\section*{Oxide thickness gained per oxidised silicon layer}

Oxidising one atomic layer of silicon replaces a slab of crystal by a thicker slab of oxide. The thickness gained and the oxygen taken up both follow from counting atoms. Cover the text below each question marked \textbf{Predict} until you have written down an answer.

\subsection*{1. Premises and conventions}

The $z$ axis is normal to a flat interface and points from the silicon through the oxide to the gas. The crystal is a stack of equivalent atomic planes with spacing $h$. The number density of silicon atoms in the crystal is $n_{\mathrm{Si}}$, and the number density of SiO$_2$ formula units in the homogeneous oxide is $n_{\mathrm{ox}}$. One formula unit holds one silicon atom and two oxygen atoms.

\begin{itemize}
\item[(P1)] No silicon is lost: each atom that leaves the crystal stays in the film.
\item[(P2)] The area $A$ of the column under study stays fixed, so the film expands along $z$ alone.
\item[(P3)] Between the interface region and the outer surface lies homogeneous SiO$_2$ of density $n_{\mathrm{ox}}$, thicker than the displacements considered below.
\item[(P4)] After one complete layer has been oxidised, the interface region has the same composition profile as before, displaced by $h$ towards the crystal. The profile of the outer surface is also unchanged in shape, and is displaced by an unknown distance $\delta$ towards the gas.
\end{itemize}

Premise (P4) allows an interface region with partly oxidised silicon. It requires that this region be the same at the start and at the end of the step.

Let $s(z)$ be the silicon density averaged over the area $A$ and over a window of length $h$ along $z$. Let $o(z)$ be the density of oxygen atoms bound in the film, averaged in the same way. The averaging spreads each atom over a length $h$ with total weight one. The lower end of the column lies in crystal that the reaction does not reach, so the weight cut off there is the same before and after. A change in the integral of $s$ or $o$ is therefore a change in the number of atoms per area.

\textbf{Predict.} What is $s$ inside the crystal, if each plane holds $\sigma$ atoms per area?

A window of length $h$ contains one plane. Hence $s$ is constant there, and
\begin{equation}
s=\frac{\sigma}{h}=n_{\mathrm{Si}},\qquad\text{so}\qquad \sigma=h\,n_{\mathrm{Si}} .
\label{eq:sigma}
\end{equation}

\subsection*{2. What a displaced profile does to a count}

Take a profile $f(z)$ that equals the constant $f_L$ near $z=p$ and the constant $f_R$ near $z=q$, with any shape in between. Displace it by $u$ towards negative $z$, so that the new profile is $f(z+u)$.

\textbf{Predict.} Does the change of the integral from $p$ to $q$ depend on the shape in between?

Substituting $z+u\to z$ in the first integral gives
\begin{equation}
\int_p^q f(z+u)\,dz-\int_p^q f(z)\,dz
=\int_{p+u}^{q+u} f(z)\,dz-\int_p^q f(z)\,dz .
\end{equation}
The common part of the two ranges cancels, which leaves a strip at each end:
\begin{equation}
\int_q^{q+u} f(z)\,dz-\int_p^{p+u} f(z)\,dz=u\,(f_R-f_L).
\label{eq:shift}
\end{equation}
The last step uses that $f$ is constant on both strips. The shape in between has dropped out. Equation~(\ref{eq:shift}) holds for either sign of $u$; a negative $u$ is a displacement towards the gas.

\subsection*{3. The silicon balance}

Cut the column at a plane in the homogeneous oxide, far enough from both of its ends that the strips in equation~(\ref{eq:shift}) lie in homogeneous material. The interface is below the cut and the outer surface is above it.

\textbf{Predict.} Which values of $u$, $f_L$ and $f_R$ belong to each part?

Below the cut, $u=h$, $f_L=n_{\mathrm{Si}}$ and $f_R=n_{\mathrm{ox}}$. The silicon count per area changes by
\begin{equation}
\Delta N_{\mathrm{below}}=h\,(n_{\mathrm{ox}}-n_{\mathrm{Si}}).
\end{equation}
Above the cut, $u=-\delta$, $f_L=n_{\mathrm{ox}}$ and $f_R=0$, because the gas holds no silicon. The count changes by
\begin{equation}
\Delta N_{\mathrm{above}}=-\delta\,(0-n_{\mathrm{ox}})=\delta\,n_{\mathrm{ox}} .
\end{equation}
By (P1) and (P2) the sum is zero:
\begin{equation}
h\,(n_{\mathrm{ox}}-n_{\mathrm{Si}})+\delta\,n_{\mathrm{ox}}=0
\quad\Longrightarrow\quad
\delta=h\left(\frac{n_{\mathrm{Si}}}{n_{\mathrm{ox}}}-1\right).
\label{eq:delta}
\end{equation}

\subsection*{4. The thickness quantum}

Define the oxide thickness $t$ as the distance from a fixed mark on the interface profile to a fixed mark on the surface profile. The choice of marks shifts $t$ by a constant and does not affect its change.

\textbf{Predict.} Is the gain in thickness $\delta$, or something else?

The lower mark moves down by $h$ and the upper mark moves up by $\delta$. Both displacements lengthen the distance, so
\begin{equation}
\Delta t=h+\delta=h\,\frac{n_{\mathrm{Si}}}{n_{\mathrm{ox}}} .
\label{eq:quantum}
\end{equation}
This is the oxide thickness added per oxidised layer. Equation~(\ref{eq:sigma}) gives it a second reading: $\Delta t=\sigma/n_{\mathrm{ox}}$, the number of silicon atoms per area in one plane times the volume of oxide per silicon atom.

If the premises hold for each of $N$ successive layers, the gains add up to $N\,\Delta t$.

\subsection*{5. The oxygen taken up}

\textbf{Predict.} Before applying equation~(\ref{eq:shift}) to $o(z)$, decide whether the oxygen uptake depends on $n_{\mathrm{ox}}$.

The bound-oxygen density is zero in the crystal, $2n_{\mathrm{ox}}$ in the homogeneous oxide and zero in the gas, since gas molecules are not bound in the film. The two displacements contribute
\begin{equation}
\Delta N_{\mathrm{O}}=h\,(2n_{\mathrm{ox}}-0)-\delta\,(0-2n_{\mathrm{ox}})
=2n_{\mathrm{ox}}\,(h+\delta).
\end{equation}
Inserting equation~(\ref{eq:quantum}) gives
\begin{equation}
\Delta N_{\mathrm{O}}=2\,h\,n_{\mathrm{Si}} .
\label{eq:oxygen}
\end{equation}
The oxide density has cancelled. The uptake is two oxygen atoms for each silicon atom of the layer. If the oxygen is supplied as O$_2$, the layer consumes $h\,n_{\mathrm{Si}}$ molecules per area.

\subsection*{6. Geometry of the (110) layer}

For silicon in the diamond structure with cubic lattice constant $a$, the spacing $h$ also fixes $n_{\mathrm{Si}}$. The lattice vectors are $(a/2)(i,j,k)$ with integers $i,j,k$ whose sum is even. Each lattice point carries two atoms, one at the point and one displaced from it by $(a/4)(1,1,1)$.

\textbf{Predict.} Do the two atoms lie in the same (110) plane or in neighbouring ones?

Project the positions on the unit normal $(1,1,0)/\sqrt2$. The lattice points have heights $(i+j)\,a/(2\sqrt2)$. Since $k$ can be chosen to make the sum even, $i+j$ takes every integer value. The second atom of each pair is higher than the first by
\begin{equation}
\frac{a}{4}\,\frac{1+1}{\sqrt2}=\frac{a}{2\sqrt2},
\end{equation}
which is one step of the same ladder. The two atoms of a pair thus lie in neighbouring planes, and no further planes appear. The spacing is
\begin{equation}
h=\frac{a}{2\sqrt2},\qquad a=2\sqrt2\,h .
\end{equation}
The cubic cell of volume $a^3$ holds four lattice points and hence eight atoms, so
\begin{equation}
n_{\mathrm{Si}}=\frac{8}{a^3}=\frac{1}{2\sqrt2\,h^3} .
\label{eq:nsi}
\end{equation}

As a check, count the atoms in one plane directly. The vectors $a(0,0,1)$ and $(a/2)(1,-1,0)$ span a cell of the plane with area $a^2/\sqrt2$. This cell holds two atoms, one of each kind, so $\sigma=2\sqrt2/a^2$. The product $h\,n_{\mathrm{Si}}=\bigl(a/(2\sqrt2)\bigr)(8/a^3)$ has the same value, as equation~(\ref{eq:sigma}) demands.

\subsection*{7. Numerical illustration}

Take a Si(110) layer with $h=$ 0.192~nm, covered by a model oxide with an assumed formula-unit density $n_{\mathrm{ox}}=$ 22~nm$^{-3}$.

\textbf{Predict.} Which comes first: the oxide thickness, or the number of silicon atoms available to make it?

Equation~(\ref{eq:nsi}) gives $n_{\mathrm{Si}}=$ 50.0~nm$^{-3}$. One layer therefore supplies $h\,n_{\mathrm{Si}}=$ 9.59~nm$^{-2}$ silicon atoms per area. Dividing by the assumed oxide density, as equation~(\ref{eq:quantum}) requires, gives
\begin{equation}
\Delta t=h\,\frac{n_{\mathrm{Si}}}{n_{\mathrm{ox}}}=0.436\ \mathrm{nm}.
\end{equation}
Of this gain, $h$ comes from the retreat of the interface. The remainder, $\delta=$ 0.244~nm, is the outward displacement of the surface. The oxygen uptake follows from equation~(\ref{eq:oxygen}):
\begin{equation}
\Delta N_{\mathrm{O}}=2\,h\,n_{\mathrm{Si}}=19.2\ \mathrm{nm}^{-2}.
\end{equation}
The values of $\Delta t$ and $\delta$ belong to the model oxide, because they contain the assumed $n_{\mathrm{ox}}$. The oxygen uptake does not contain it and rests on $h$, the diamond structure and the premises (P1) to (P4).

The silicon balance of section 3 is plotted as the profile $s(z)$ before and after one layer is oxidised, for $h=$ 0.192 nm and $n_{\mathrm{ox}}=$ 22 nm$^{-3}$. Both steps have the assumed shape $\mathrm{erfc}(x/h)/2$, where $x$ is the distance from the middle of the step, and they start $10h$ apart. The interface step moves by $h$ towards the crystal and the surface step by $\delta$ towards the gas, so that the area lost between the curves at the interface equals the area gained at the surface.

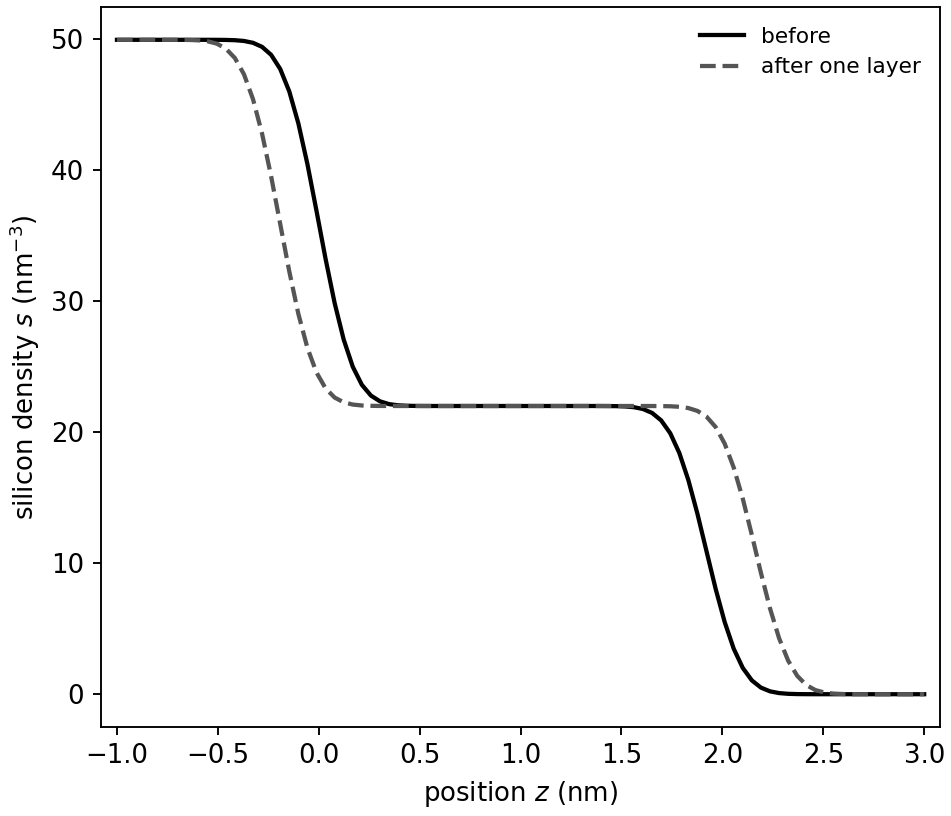

